# How far does one water molecule wander in a single-file nanotube?

## Problem

A (6,6) carbon nanotube, open at both ends, lies on a test chip. After a wet clean it holds a row of water molecules. We want to know how far one marked molecule, the tracer, moves along the tube when no molecule can pass another.

We describe the water by a model, the symmetric simple exclusion process:

- The tube axis is a row of sites with spacing $a$. A site holds at most one molecule.
- Each molecule attempts a hop to the left at rate $\Gamma$ and to the right at the same rate $\Gamma$. The hop takes place if the target site is empty.
- The molecules hop one at a time. Collective slides of the whole row are excluded.
- The mean fraction of filled sites, the coverage, is $\theta$, uniform along the tube.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Site spacing | $a$ | 0.3 nm | assumed |
| Coverage | $\theta$ | 0.8 | assumed |
| Hop rate per direction | $\Gamma$ | 10¹⁰ s⁻¹ | assumed |
| Tube length | $L$ | 20000 nm | given |
| Observation time | $t_1$ | 10⁻⁴ s | given |
| Target displacement | $\ell$ | 8 nm | given |

The tracer starts in the middle of the tube. All results below belong to this model.

**Questions**

1. Find the root-mean-square (rms) displacement of the tracer at $t_1$ if the row starts in equilibrium.
2. Find it if the row starts evenly filled, in the repeating pattern "four filled sites, one empty site".
3. For each start, find the time at which the rms displacement reaches $\ell$.

## Solution

### Step 1: From hops to a diffusion equation with noise

Let $\eta_i$ be 1 if site $i$ is filled and 0 if it is empty. The mean net hop rate from site $i$ to site $i+1$ is the average of

$$\Gamma\left[\eta_i(1-\eta_{i+1})-\eta_{i+1}(1-\eta_i)\right]=\Gamma(\eta_i-\eta_{i+1}).$$

The products cancel, so the mean occupation obeys a linear diffusion equation on the lattice. With the number density $n=\theta/a$, the mean current for slowly varying $n$ is $-D\,\partial_x n$, where

$$D=\Gamma a^2 .$$

The hops are random, so the current also has a noise part. We write

$$j=-D\,\partial_x n+\sqrt{\sigma}\,\xi(x,t),\qquad \langle\xi(x,t)\,\xi(x',t')\rangle=\delta(x-x')\,\delta(t-t').$$

To fix $\sigma$, count hops across one bond. In local equilibrium neighbouring sites are filled independently, and hops in both directions together occur at the rate $2\Gamma\theta(1-\theta)$. This is the rate at which the variance of the count grows. The noise current averaged over a length $a$ has the variance rate $\sigma/a$. Equating the two gives

$$\sigma=2\Gamma a\,\theta(1-\theta)=2Dn(1-\theta).$$

With the data:

- $D=\Gamma a^2$ = (10¹⁰ s⁻¹) × (0.3 nm)² = 9.00 × 10⁸ nm²/s = 9.00 × 10⁻⁶ cm²/s
- $n=\theta/a$ = 0.8 / (0.3 nm) = 2.67 nm⁻¹
- $\sigma=2Dn(1-\theta)$ = 9.60 × 10⁸ nm/s

### Step 2: From tracer position to integrated current

Put the origin at the tracer's starting point. Let $Q$ be the net number of molecules that cross the origin from left to right during the time $t$. Since no molecule passes the tracer, the number of molecules on its right stays fixed. If the tracer has moved to $X>0$, the molecules now between 0 and $X$ are those that crossed, up to one molecule:

$$\int_0^{X} n(x,t)\,dx=Q .$$

For $X<0$ the same relation holds with both sides negative.

Write the density as its mean $n$ plus a fluctuation. The mean contributes $nX$. The fluctuation summed over a length $|X|$ grows as $|X|^{1/2}$, more slowly than $|X|$. At long times, therefore,

$$X=\frac{Q}{n},\qquad \langle X^2\rangle=\frac{\langle Q^2\rangle}{n^2}.$$

The task is now to find the variance of $Q$.

### Step 3: Equation for the integrated current

Let $h(x,t)$ be the net number of molecules that have crossed the point $x$ up to time $t$, so $h(x,0)=0$ and $Q=h(0,t)$. Let $\varphi_0(x)$ be the density fluctuation at the start. Conservation of molecules gives the later fluctuation as $\varphi_0-\partial_x h$. We insert this into the current $\partial_t h=j$ and take $\sigma$ at the mean density, which keeps the leading order in the fluctuations:

$$\partial_t h=D\,\partial_x^2 h-D\,\partial_x\varphi_0+\sqrt{\sigma}\,\xi .$$

The tube is treated as an infinite line, a premise checked in Step 7. The equation is then solved with the diffusion kernel

$$G(y,s)=\frac{e^{-y^2/(4Ds)}}{\sqrt{4\pi Ds}} .$$

The solution at $x=0$ has two independent parts, one from the hops after the start and one from the initial arrangement.

### Step 4: Contribution of the hops

The noise part of $Q$ has the variance

$$\langle Q^2\rangle_{\rm hops}=\sigma\int_0^t ds\int_{-\infty}^{\infty}G(y,s)^2\,dy
=\sigma\int_0^t\frac{ds}{\sqrt{8\pi Ds}}=\sigma\sqrt{\frac{t}{2\pi D}} .$$

### Step 5: Contribution of the initial arrangement

After an integration by parts, the initial fluctuation contributes $\int K(y)\,\varphi_0(y)\,dy$ to $Q$, with

$$K(y)=D\int_0^t\partial_yG(y,s)\,ds=-\frac{\operatorname{sgn}(y)}{2}\,\operatorname{erfc}\!\frac{|y|}{\sqrt{4Dt}} .$$

The sign is as it should be: a surplus on the left, $y<0$, drives molecules to the right.

**Equilibrium start.** Each site is filled independently with probability $\theta$, which gives a variance $\theta(1-\theta)$ per site. In the continuum this reads

$$\langle\varphi_0(y)\varphi_0(y')\rangle=\chi\,\delta(y-y'),\qquad \chi=\frac{\theta(1-\theta)}{a}=\frac{\sigma}{2D}.$$

With $\int_0^\infty\operatorname{erfc}^2(u)\,du=(2-\sqrt2)/\sqrt\pi$ we obtain

$$\langle Q^2\rangle_{\rm start}=\chi\int_{-\infty}^{\infty}K^2\,dy=\sigma\sqrt{\frac{t}{\pi D}}\left(1-\frac1{\sqrt2}\right).$$

**Even start.** The pattern repeats every five sites, and its fluctuation sums to zero over each period. Since $K$ varies slowly except for its jump at the origin, the contribution to $Q$ stays of the order of one molecule while the hop part grows as $t^{1/4}$. At long times it drops out. We also take the row to have reached local equilibrium early in the run, so that $\sigma$ keeps its value from Step 1.

### Step 6: The tracer law

For the equilibrium start the two parts add up, and the terms with $\sqrt2$ cancel:

$$\boxed{\langle X^2\rangle_{\rm eq}=\frac{\sigma}{n^2}\sqrt{\frac{t}{\pi D}}=a\,\frac{1-\theta}{\theta}\sqrt{\frac{4Dt}{\pi}}}$$

For the even start the hop part remains:

$$\boxed{\langle X^2\rangle_{\rm even}=\frac{1}{\sqrt2}\,\langle X^2\rangle_{\rm eq}}$$

The mean square grows as $t^{1/2}$, so the rms displacement grows as $t^{1/4}$. Doubling the rms displacement takes 16 times as long.

**Check on the lattice.** The equilibrium result can be tested without the continuum equation. Let $P_m(t)$ be the probability that a lone walker with the same hop rates is displaced by $m$ sites. Because the mean occupation obeys the linear equation of Step 1, the covariance of $\eta_i(t)$ and $\eta_j(0)$ is $\theta(1-\theta)P_{i-j}(t)$. Now $Q$ is the change in the number of molecules on the right-hand side, and $m$ pairs of sites at distance $m$ straddle the origin. Hence

$$\langle Q^2\rangle=2\theta(1-\theta)\sum_{m\ge1}m\,P_m(t),\qquad P_m(t)=e^{-2\Gamma t}I_m(2\Gamma t),$$

where $I_m$ is the modified Bessel function. At $\Gamma t$ = 25 this sum is 0.9975 times the continuum value $\theta(1-\theta)\sqrt{4\Gamma t/\pi}$. In our problem $\Gamma t_1$ = 1.00 × 10⁶.

### Step 7: Numbers

**Question 1, equilibrium start.** The diffusion length is

$\sqrt{4Dt_1}$ = 600 nm.

The mean square displacement is

$\langle X^2\rangle_{\rm eq}$ = (0.3 nm) × (1 − 0.8)/0.8 × (600 nm)/$\sqrt\pi$ = 25.4 nm²,

and its root is **5.04 nm**.

A lone molecule in an empty tube would have $\langle x^2\rangle=2Dt$, hence an rms displacement of 424 nm. Blocking by the neighbours reduces the displacement by a factor of 84.2.

**Question 2, even start.** The mean square is 18.0 nm², and the rms displacement is **4.24 nm**. The rms value falls by the factor $2^{-1/4}$ = 0.841, since the factor $1/\sqrt2$ applies to the mean square.

**Question 3, time to reach the target.** Setting $\langle X^2\rangle_{\rm eq}=\ell^2$ and solving for the time gives

$$t_{\rm eq}=\frac{\pi}{4D}\left[\frac{\ell^2\,\theta}{a(1-\theta)}\right]^2 .$$

The bracket is a length, its square divided by $D$ is a time, and the result is $t_{\rm eq}$ = **6.35 × 10⁻⁴ s**. For the even start $\ell^2$ must be replaced by $\sqrt2\,\ell^2$, which doubles the time: $t_{\rm even}$ = **0.00127 s**.

Step 7 is drawn here as the rms displacement against time for both starts, with $a$ = 0.3 nm, $\theta$ = 0.8 and $\Gamma$ = 10¹⁰ s⁻¹ held fixed. Both curves flatten as time goes on, so the modest gap between them in displacement becomes a factor of two in the time at which they reach the target $\ell$.

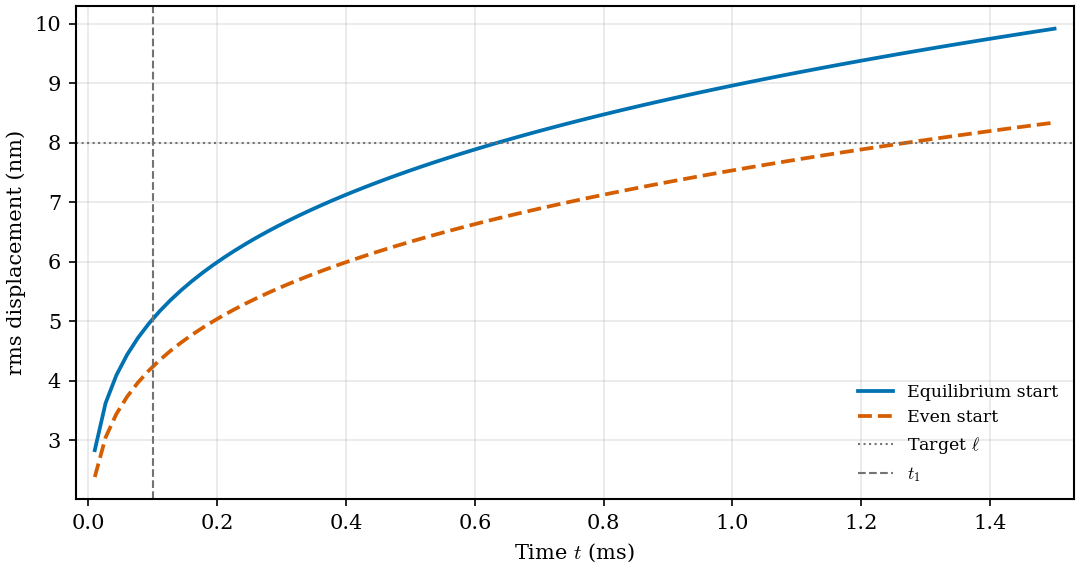

**Check of the premises.**

- *Many molecules cross.* At $t_1$ the rms value of $Q$ for the equilibrium start is $n$ × (5.04 nm) = 13.4 molecules. The density fluctuation in a fixed segment as long as the rms displacement is 1.64 molecules. This is the size of the term dropped in Step 2.
- *The ends are far away.* At the longest time, $t_{\rm even}$, the diffusion length is 2140 nm, while each end is 1.00 × 10⁴ nm from the tracer. The weight $|K|$ there is 1.9 × 10⁻¹¹, compared with 1/2 next to the origin.

## Answers

| Start | rms displacement at $t_1$ | Time to reach $\ell$ |
|---|---|---|
| Equilibrium | 5.04 nm | 6.35 × 10⁻⁴ s |
| Even filling | 4.24 nm | 0.00127 s |

The results hold for the stated hopping rules, at times long enough for many molecules to cross the origin and short enough for the diffusion length to stay well below the distance to the tube ends.